# Squeezed vacuum from a sudden frequency change

## Statement

A particle of mass $m$, coupled to nothing else, moves along one coordinate with the Hamiltonian

$$H(t)=\frac{p^2}{2m}+\frac12 m\,\Omega(t)^2x^2,\qquad [x,p]=i\hbar .$$

The angular frequency $\Omega$ jumps at $t=0$ from $\omega>0$ to $\omega'>0$, and the centre of the well stays at $x=0$. Before the jump the particle is in the ground state

$$\psi_0(x)=(2\pi\sigma^2)^{-1/4}\,e^{-x^2/4\sigma^2},\qquad \sigma^2=\frac{\hbar}{2m\omega}.$$

Let $|n\rangle$ be the eigenstates of the final Hamiltonian $H'$, with energies $\hbar\omega'(n+\tfrac12)$, and define the squeeze parameter

$$r=\frac12\ln\frac{\omega}{\omega'} .$$

**Result.** After the jump the probabilities $P_n$ of the levels $|n\rangle$ are

$$P_{2k}=\frac{(2k)!}{2^{2k}(k!)^2}\,\frac{\tanh^{2k}r}{\cosh r},\qquad P_{2k+1}=0,\qquad k=0,1,2,\dots \tag{1}$$

The probability of the new ground state and the mean quantum number are

$$P_0=\frac{2\sqrt{\omega\omega'}}{\omega+\omega'},\qquad \langle n\rangle=\sinh^2r=\frac{(\omega-\omega')^2}{4\omega\omega'} . \tag{2}$$

**Conventions.** The lowering operators of the initial and final wells are

$$a=\sqrt{\frac{m\omega}{2\hbar}}\left(x+\frac{ip}{m\omega}\right),\qquad b=\sqrt{\frac{m\omega'}{2\hbar}}\left(x+\frac{ip}{m\omega'}\right).$$

Phases are fixed by $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ and by taking both ground-state wave functions real and positive. The new ground state $|0\rangle$ has the root-mean-square width $\sigma'=\sqrt{\hbar/2m\omega'}=\sigma e^{r}$. A weakened well has $r>0$, a stiffened well $r<0$.

## Problem 1. The state survives the jump

Let $\Omega$ pass from $\omega$ to $\omega'$ during $0\le t\le\tau$, staying between these two values. Show that the state $\Psi(\tau)$ at the end of the ramp obeys

$$\left\|\Psi(\tau)-e^{-i\omega\tau/2}\psi_0\right\|\le\varepsilon,\qquad \varepsilon=\frac{\sqrt3\,|\omega^2-\omega'^2|\,\tau}{4\omega}, \tag{3}$$

and hence that a sudden jump gives $P_n=|c_n|^2$ with $c_n=\langle n|\psi_0\rangle$.

**Solution.** Write $H(t)$ as the initial Hamiltonian plus $V(t)=\tfrac12m(\Omega^2-\omega^2)x^2$. Let $U(\tau,t)$ be the unitary propagator of $H(t)$ from $t$ to $\tau$, and set

$$\chi(t)=U(\tau,t)\,e^{-i\omega t/2}\psi_0 .$$

Then $\chi(0)=\Psi(\tau)$ and $\chi(\tau)=e^{-i\omega\tau/2}\psi_0$. Since $\partial_tU=(i/\hbar)UH(t)$ and $\psi_0$ has the initial energy $\hbar\omega/2$,

$$\frac{d\chi}{dt}=\frac{i}{\hbar}\,e^{-i\omega t/2}\,U(\tau,t)\,V(t)\,\psi_0 .$$

The Gaussian has $\langle x^4\rangle=3\sigma^4$, and $U$ preserves norms, so

$$\left\|\frac{d\chi}{dt}\right\|\le\frac{m\,|\omega^2-\omega'^2|}{2\hbar}\,\sqrt3\,\sigma^2=\frac{\sqrt3\,|\omega^2-\omega'^2|}{4\omega}.$$

Integration over the ramp gives (3). Projection on $|n\rangle$ cannot increase a norm, so the populations $P_n^{(\tau)}$ left by the ramp satisfy

$$\left|\sqrt{P_n^{(\tau)}}-|c_n|\right|\le\varepsilon . \tag{4}$$

As $\tau\to0$ they tend to $|c_n|^2$. The later evolution under $H'$ multiplies each amplitude by a phase and leaves the populations unchanged.

## Problem 2. The two sets of ladder operators

Show that

$$a=b\cosh r+b^\dagger\sinh r, \tag{5}$$

where

$$\cosh r=\frac{\omega+\omega'}{2\sqrt{\omega\omega'}},\qquad \sinh r=\frac{\omega-\omega'}{2\sqrt{\omega\omega'}},\qquad \tanh r=\frac{\omega-\omega'}{\omega+\omega'} . \tag{6}$$

**Solution.** The definition of $b$ and its adjoint give

$$x=\sqrt{\frac{\hbar}{2m\omega'}}\,(b+b^\dagger),\qquad ip=\sqrt{\frac{m\hbar\omega'}{2}}\,(b-b^\dagger).$$

Substitution in $a$ yields

$$a=\frac12\sqrt{\frac{\omega}{\omega'}}\,(b+b^\dagger)+\frac12\sqrt{\frac{\omega'}{\omega}}\,(b-b^\dagger).$$

The two square roots are $e^{r}$ and $e^{-r}$. Collecting the coefficients of $b$ and $b^\dagger$ gives (5) and (6).

## Problem 3. Amplitudes and populations

Show that the odd amplitudes vanish and that

$$c_{2k}=\frac{(-\tanh r)^k}{\sqrt{\cosh r}}\,\frac{\sqrt{(2k)!}}{2^k\,k!} . \tag{7}$$

**Solution.** The initial ground state obeys $a\psi_0=0$. Insert (5) and project on $\langle n|$. For $n=0$ this gives $c_1\cosh r=0$, and for $n\ge1$

$$\sqrt{n+1}\,c_{n+1}\cosh r+\sqrt n\,c_{n-1}\sinh r=0 .$$

The recurrence links levels two apart. From $c_1=0$ it follows that every odd amplitude is zero. For the even amplitudes,

$$c_{2k}=-\tanh r\,\sqrt{\frac{2k-1}{2k}}\;c_{2k-2}.$$

Iterating down to $c_0$ and using

$$\prod_{j=1}^{k}\frac{2j-1}{2j}=\frac{(2k)!}{2^{2k}(k!)^2}$$

gives (7) up to the factor $c_0$. To fix it, use the binomial series

$$\sum_{k=0}^\infty\frac{(2k)!}{2^{2k}(k!)^2}\,y^k=\frac1{\sqrt{1-y}},\qquad |y|<1, \tag{8}$$

at $y=\tanh^2r$. Normalisation then reads $|c_0|^2\cosh r=1$. The amplitude $c_0$ is the overlap of two positive functions, so $c_0=(\cosh r)^{-1/2}$, which completes (7).

Squaring (7) proves (1), and $P_0=1/\cosh r$ together with (6) proves the first part of (2). The ratio

$$\frac{P_{2k+2}}{P_{2k}}=\frac{2k+1}{2k+2}\tanh^2r$$

is below 1, so for $r\neq0$ the even populations decrease steadily with $k$. They are even in $r$ and therefore unchanged when $\omega$ and $\omega'$ are exchanged.

The frequency ratio $\omega/\omega'$ alone fixes the populations, and the four lowest even ones, plotted against it on a logarithmic axis, are mirror symmetric about $\omega'=\omega$. The marked jump to $\omega'=\omega/2$ still leaves $P_0$ = 0.943, and $P_0$ falls to $1/2$ only when the frequency changes by a factor of 13.9. As the jump grows, each excited population rises from zero, passes through a maximum and then falls as the state spreads over more levels.

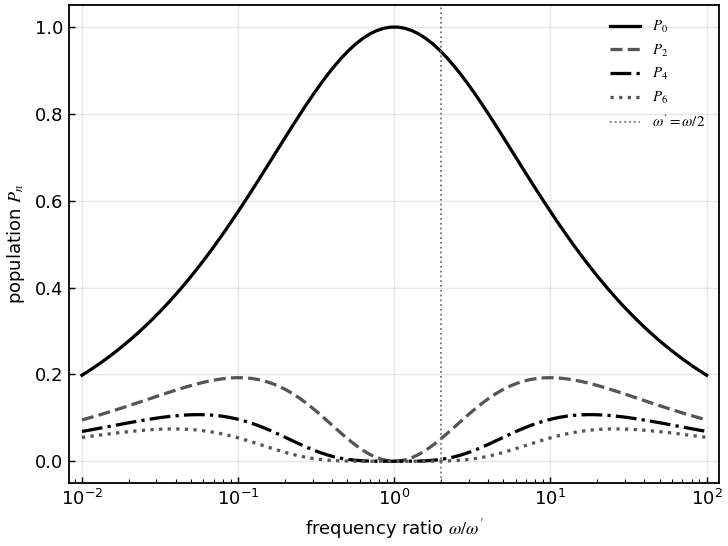

## Problem 4. Mean, variance and work

Show that

$$\langle n\rangle=\sinh^2r,\qquad (\Delta n)^2=2\langle n\rangle\big(\langle n\rangle+1\big), \tag{9}$$

and that the mean work done on the particle by the jump is

$$W=\frac{\hbar(\omega'^2-\omega^2)}{4\omega}. \tag{10}$$

**Solution.** With $y=z^2\tanh^2r$, the series (8) sums the generating function:

$$G(z)=\sum_nP_nz^n=\left(\cosh^2r-z^2\sinh^2r\right)^{-1/2}.$$

The series converges for $|z\tanh r|<1$, so it may be differentiated term by term at $z=1$, where the bracket equals 1:

$$\langle n\rangle=G'(1)=\sinh^2r,\qquad \langle n(n-1)\rangle=G''(1)=\sinh^2r+3\sinh^4r .$$

The variance is $G''(1)+G'(1)-G'(1)^2=2\sinh^2r+2\sinh^4r$. This proves (9) and, with (6), the second part of (2).

The mean energy after the jump is

$$\langle H'\rangle=\hbar\omega'\left(\sinh^2r+\tfrac12\right)=\frac{\hbar\omega'}{2}\cosh2r=\frac{\hbar(\omega^2+\omega'^2)}{4\omega}.$$

Subtracting the initial energy $\hbar\omega/2$ gives (10). The same value follows directly from the change of the potential in the unchanged state, $W=\tfrac12m(\omega'^2-\omega^2)\sigma^2$.

## Problem 5. The state is a squeezed vacuum

A squeezed vacuum of the final well is a state $S(r)|0\rangle$, with the unitary operator

$$S(r)=\exp\left[\frac r2\left(b^2-b^{\dagger2}\right)\right].$$

Show that $\psi_0=S(r)|0\rangle$, and that for $t>0$ the variances of position and momentum are

$$\begin{aligned}(\Delta x)^2&=\sigma'^2\left(e^{-2r}\cos^2\omega't+e^{2r}\sin^2\omega't\right),\\ (\Delta p)^2&=\frac{\hbar^2}{4\sigma'^2}\left(e^{2r}\cos^2\omega't+e^{-2r}\sin^2\omega't\right).\end{aligned} \tag{11}$$

**Solution.** In the variable $\xi=x\sqrt{m\omega'/\hbar}$ the ladder operators are $b=(\xi+\partial_\xi)/\sqrt2$ and $b^\dagger=(\xi-\partial_\xi)/\sqrt2$, so

$$\tfrac12\left(b^2-b^{\dagger2}\right)=\xi\,\partial_\xi+\tfrac12 .$$

For a smooth, square-integrable $f$, the function $f_r(\xi)=e^{r/2}f(e^r\xi)$ obeys $\partial_rf_r=(\xi\partial_\xi+\tfrac12)f_r$ and equals $f$ at $r=0$. Hence $S(r)f=f_r$: the operator rescales the coordinate. It turns the Gaussian $e^{-\xi^2/2}$ of $|0\rangle$ into a positive multiple of $\exp(-e^{2r}\xi^2/2)=\exp(-m\omega x^2/2\hbar)$ with the same norm, which is $\psi_0$.

The Heisenberg equations of $H'$ have the solution

$$x(t)=x\cos\omega't+\frac{p}{m\omega'}\sin\omega't,\qquad p(t)=p\cos\omega't-m\omega'x\sin\omega't .$$

In the real, even state $\psi_0$ the means of $x$, $p$ and $xp+px$ vanish, while

$$\langle x^2\rangle=\sigma^2=\sigma'^2e^{-2r},\qquad \langle p^2\rangle=\frac{\hbar^2}{4\sigma^2}=\frac{\hbar^2e^{2r}}{4\sigma'^2}.$$

Squaring $x(t)$ and $p(t)$ and averaging gives (11). The width thus oscillates with period $\pi/\omega'$ between $\sigma$ and $\sigma\omega/\omega'$. The product of the two variances is

$$(\Delta x)^2(\Delta p)^2=\frac{\hbar^2}{4}\left(1+\sinh^22r\,\sin^22\omega't\right).$$

It takes the minimum value $\hbar^2/4$ whenever $\omega't$ is a multiple of $\pi/2$. At these instants one variance is reduced from its value in $|0\rangle$ by the factor $e^{-2|r|}$, and the other is enlarged by $e^{2|r|}$.

## Problem 6. A Ca⁺ ion after a quench by a factor 2

Model one coordinate of a trapped Ca⁺ ion of mass 40 amu by $H(t)$, with an assumed initial frequency $\omega/2\pi$ of 1 MHz. The ion starts in the motional ground state, and the frequency is suddenly lowered to $\omega'=\omega/2$.

(a) Show that $P_0=2\sqrt2/3$ and $\langle n\rangle=1/8$, and evaluate the lowest populations.

(b) Find the work and the energy above the new ground state.

(c) Find the range and period of the width oscillation.

(d) Bound $P_2$ for a ramp with an assumed duration $\tau$ of 5 ns.

(e) Compare the sudden jump to $\omega'=2\omega$.

**Solution.** (a) The squeeze parameter is $r=\tfrac12\ln2$ = 0.347. Equation (6) gives $\tanh r=1/3$, $\cosh r=3/(2\sqrt2)$ and $\sinh^2r=1/8$. Hence $\langle n\rangle=1/8$, and (1) becomes

$$P_{2k}=\frac{2\sqrt2}{3}\binom{2k}{k}\frac1{6^{2k}} .$$

These populations depend on the frequency ratio alone, so the mass and the assumed frequency do not enter them.

| $n$ | amplitude $c_n$ | population $P_n$ |
|---|---|---|
| 0 | 0.971 | 0.943 |
| 2 | −0.229 | 0.0524 |
| 4 | 0.0661 | 0.00436 |
| 6 | −0.0201 | 4.04 × 10⁻⁴ |

The ion is excited with a probability of 5.72 %. By (9) the standard deviation of the quantum number is $\Delta n$ = 0.530.

(b) The initial quantum of the model trap is $\hbar\omega$ = 4.14 × 10⁻⁹ eV. Equation (10) gives $W=-3\hbar\omega/16$ = −7.75 × 10⁻¹⁰ eV. The ground-state energy falls by $\hbar\omega/4$, which is more than the ion loses. The ion is therefore left above the new ground state by $\hbar\omega'\langle n\rangle=\hbar\omega/16$ = 2.58 × 10⁻¹⁰ eV.

(c) The initial width is $\sigma$ = 11.2 nm, and the new ground state has $\sigma'$ = 15.9 nm. By (11) the packet expands to $2\sigma$ = 22.5 nm at $t=\pi/2\omega'$ = 500 ns and returns to $\sigma$ after the period of 1000 ns. At its narrowest, its position variance is half that of $|0\rangle$. In decibels this squeezing is $10\log_{10}e^{2r}$ = 3.01 dB.

(d) For a ramp that stays between the two frequencies, (3) gives $\varepsilon=3\sqrt3\,\omega\tau/16$ = 0.0102. By (4), $P_2^{(\tau)}$ lies between $(|c_2|-\varepsilon)^2$ = 0.0478 and $(|c_2|+\varepsilon)^2$ = 0.0572, whatever the shape of the ramp.

(e) Doubling the frequency reverses the sign of $r$. The populations and $\langle n\rangle=1/8$ are the same as in (a), and by (7) all even amplitudes are now positive. The work is $W=3\hbar\omega/4$ = 3.10 × 10⁻⁹ eV. The packet first contracts, and its width oscillates between 11.2 nm and $\sigma/2$ = 5.62 nm with a period of 250 ns.